MAXIMUM SOLUBILITY FROM THE MELTING-POINT SEGREGATION COEFFICIENT

A solid host A takes up a solute B from a liquid mixture of A and B. Along the solid–liquid equilibrium below the melting point of A, the solute fraction in the solid passes through the peak

    x_max = k₀ · [1/(1+r)] · [r/(1+r)]^r,   r = H/H_f > 0.

The comments below state the premises, supply the steps and bound the error of the dilute form used here.

1. At "k₀": which ratio is meant

x_S and x_L are the atomic fractions of B in the solid and in the liquid at equilibrium. Their ratio is k = x_S/x_L, and k₀ is its limit as T rises to T_m, the melting point of pure A, where both fractions go to zero.

A ratio of concentrations (atoms per volume) is a different number. Since C = N x, with N the total number of atoms per volume, C_S/C_L = k N_S/N_L. Such a ratio has to be multiplied by N_L/N_S before it is used as k.

2. At "r": two enthalpies with opposite directions of transfer

H_f is the molar enthalpy of liquid A minus that of solid A. It is positive.

H is the partial molar enthalpy of B in the dilute solid minus that of B in the liquid. Thus H > 0 means that B absorbs heat when it goes from the liquid into the solid.

3. At "equilibrium": the full list of premises

(a) The pressure is constant and T ≤ T_m.
(b) The liquid is ideal at all compositions.
(c) B obeys Henry's law in the solid from x_S = 0 up to the fractions reached.
(d) H_f and H do not depend on temperature.
(e) H > 0 and k₀ < 1.
(f) The solid solution and the liquid are the equilibrium phases from T_m down through the peak.

4. At "the host in the solid": why its activity is 1 − x_S

Henry's law reads μ_B = g_B(T) + RT ln x_S. At constant T and pressure the Gibbs–Duhem relation is

    (1 − x_S) dμ_A + x_S dμ_B = 0.

With dμ_B = RT dx_S/x_S this gives dμ_A = −RT dx_S/(1 − x_S). Integration from the pure host gives

    μ_A = G_A(solid) + RT ln(1 − x_S).

Premise (c) therefore fixes the host's activity too, and no separate assumption is needed.

5. At "liquidus": the host's balance

In the ideal liquid μ_A = G_A(liquid) + RT ln(1 − x_L). Equating the two potentials of A gives

    ln[(1 − x_L)/(1 − x_S)] = −ΔG_f/(RT),   ΔG_f = G_A(liquid) − G_A(solid).

The Gibbs–Helmholtz relation is d(ΔG_f/T)/dT = −H_f/T². Integrate it from T to T_m with constant H_f, and use ΔG_f(T_m) = 0:

    ΔG_f/T = H_f (1/T − 1/T_m).

Now define

    u = exp[−(H_f/R)(1/T − 1/T_m)].

The host's balance becomes 1 − x_L = u (1 − x_S). The variable u equals 1 at T_m and falls steadily towards 0 as T falls towards 0, so each temperature has one value of u.

6. At "segregation coefficient": the solute's balance

In the ideal liquid μ_B = G_B(liquid) + RT ln x_L. Equating this to Henry's law gives

    ln k = −Δg/(RT),   Δg = g_B − G_B(liquid).

The right side contains no composition, so k depends on temperature alone. The Gibbs–Helmholtz relation, now with constant H, gives

    Δg/T = Δg(T_m)/T_m + H (1/T − 1/T_m).

The first term on the right is −R ln k₀. Hence

    k = k₀ exp[−(H/R)(1/T − 1/T_m)] = k₀ u^r.

The last form holds because the exponent is r times the exponent in u. This is how the ratio of enthalpies enters.

7. At "dilute": what is dropped, and how much it matters

Insert x_L = 1 − u(1 − x_S) into x_S = k x_L and solve for x_S:

    x_S = k(1 − u)/(1 − k u).

The dilute form replaces the denominator by 1:

    x_S ≈ k₀ u^r (1 − u).

For r > 0 and 0 < u < 1 both k < k₀ and u < 1 hold, so the denominator lies between 1 − k₀ and 1. At each temperature below T_m the full x_S therefore lies between the dilute form and the dilute form divided by 1 − k₀. The same bounds pass to the maxima:

    x_max ≤ (maximum of the full x_S) ≤ x_max/(1 − k₀).

The relative error of the peak formula within these premises is thus at most k₀/(1 − k₀).

8. At "peak": why there is one, and where

Two factors compete on cooling. The liquid becomes richer in B, which raises 1 − u, while the solid accepts a smaller share of it, which lowers u^r. The derivative of the product is

    d[u^r (1 − u)]/du = u^(r−1) [r − (1 + r) u].

The bracket is positive for u < r/(1+r) and negative above. The product therefore has a single maximum on 0 < u < 1, at

    u* = r/(1+r).

Substitution gives 1 − u* = 1/(1+r) and

    x_max = k₀ · [1/(1+r)] · [r/(1+r)]^r.

For r ≤ 0 the bracket is negative throughout 0 < u < 1. The dilute form then rises all the way down in temperature and has no interior peak, which is why H > 0 is required.

9. At "peak temperature": it follows from the same root

Setting u = r/(1+r) in the definition of u and solving for T gives

    T* = T_m / [1 + (R T_m/H_f) ln(1 + 1/r)].

In the dilute form the liquid at the peak has x_L = 1 − u* = 1/(1+r). This composition depends on r alone. The factor k₀ scales the height of the peak and leaves T* unchanged.

If the liquid ceases to be an equilibrium phase at some temperature above T*, premise (f) fails. The dilute form is still rising on cooling there, so its largest value on the remaining branch is the one at that lowest temperature.

10. At "r about 3" and "large r": two checks on size

For r = 3 the factor multiplying k₀ is (1/4)(3/4)³ = 27/256 = 0.105.

For large r write s = 1/r. Then

    ln(e r x_max/k₀) = 1 − (1 + 1/s) ln(1 + s) = −s/2 + terms of order s².

So x_max tends to k₀/(e r), and the first correction is the factor 1 − 1/(2r).

The limiting form is also an upper bound at every r > 0. The function (1+s) ln(1+s) − s is zero at s = 0 and has the positive derivative ln(1+s) for s > 0, so the logarithm above is negative. At r = 3 the bound gives 0.123 k₀ in place of 0.105 k₀.

11. At "H": how an error in the enthalpy spreads

From ln(x_max/k₀) = r ln r − (1+r) ln(1+r) it follows that

    d ln x_max/dr = −ln(1 + 1/r)

at fixed k₀. A larger transfer enthalpy therefore lowers the peak. To first order, a change δH at fixed H_f changes ln x_max by −(δH/H_f) ln(1 + 1/r).

12. At "indium in silicon": a numerical illustration

A model of indium in silicon is given the following assumed parameters:

    melting point of the host     T_m = 1700 K
    enthalpy of fusion            H_f = 50 kJ/mol
    solute transfer enthalpy      H = 175 kJ/mol
    segregation coefficient       k₀ = 0.0004
    density of host sites         N = 5 × 10²² cm⁻³

The results are those of the model, not measured properties of indium or silicon. The solute is taken to be substitutional, so that its concentration is N x_S.

The enthalpy ratio is r = 3.50. The peak then follows step by step:

    liquid fraction at the peak   1/(1+r) = 0.222
    peak temperature              T* = 1587 K
    peak solid fraction           x_max = 3.69 × 10⁻⁵
    peak concentration            N x_max = 1.84 × 10¹⁸ cm⁻³

By comment 7 the dilute form costs at most 0.040 % of the peak value.

At a process temperature of 1300 K the same model gives u = 0.337 and the concentration N k₀ u^r (1 − u) = 2.94 × 10¹⁷ cm⁻³. A crystal saturated at T* and cooled to this temperature without loss of dissolved solute holds 6.27 times the solute that it can hold in equilibrium with the liquid. If that equilibrium is restored, 84.1 % of the dissolved solute has to leave the solid solution.

How much solute can the model solid hold in equilibrium with the liquid at each temperature? The curve shows the dilute form N k₀ u^r (1 − u) against temperature, with T_m = 1700 K, H_f = 50 kJ/mol, H = 175 kJ/mol, k₀ = 0.0004 and N = 5 × 10²² cm⁻³ held fixed. On cooling from the melting point the concentration rises from zero to its peak at T* = 1587 K, then falls, and at the process temperature of 1300 K it is well below the peak.

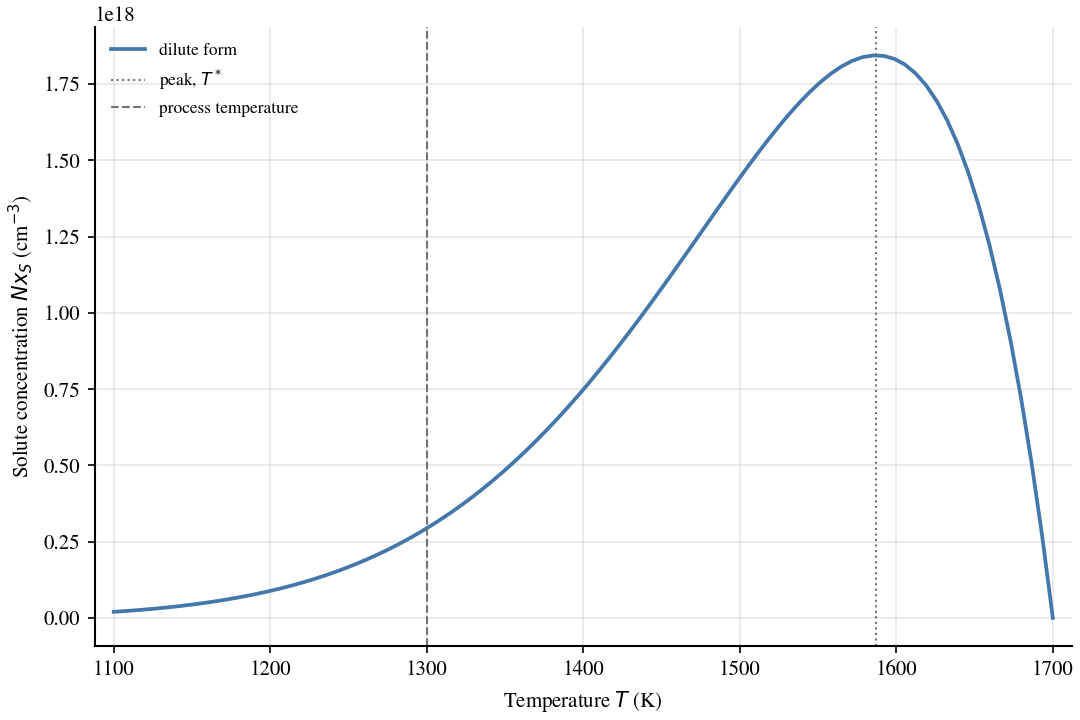

The peak also limits electrical activation. If each dissolved atom supplies at most one ionised acceptor, the density of ionised acceptors in the equilibrated model solid cannot exceed N x_max/(1 − k₀) = 1.84 × 10¹⁸ cm⁻³ at any temperature at which the premises hold.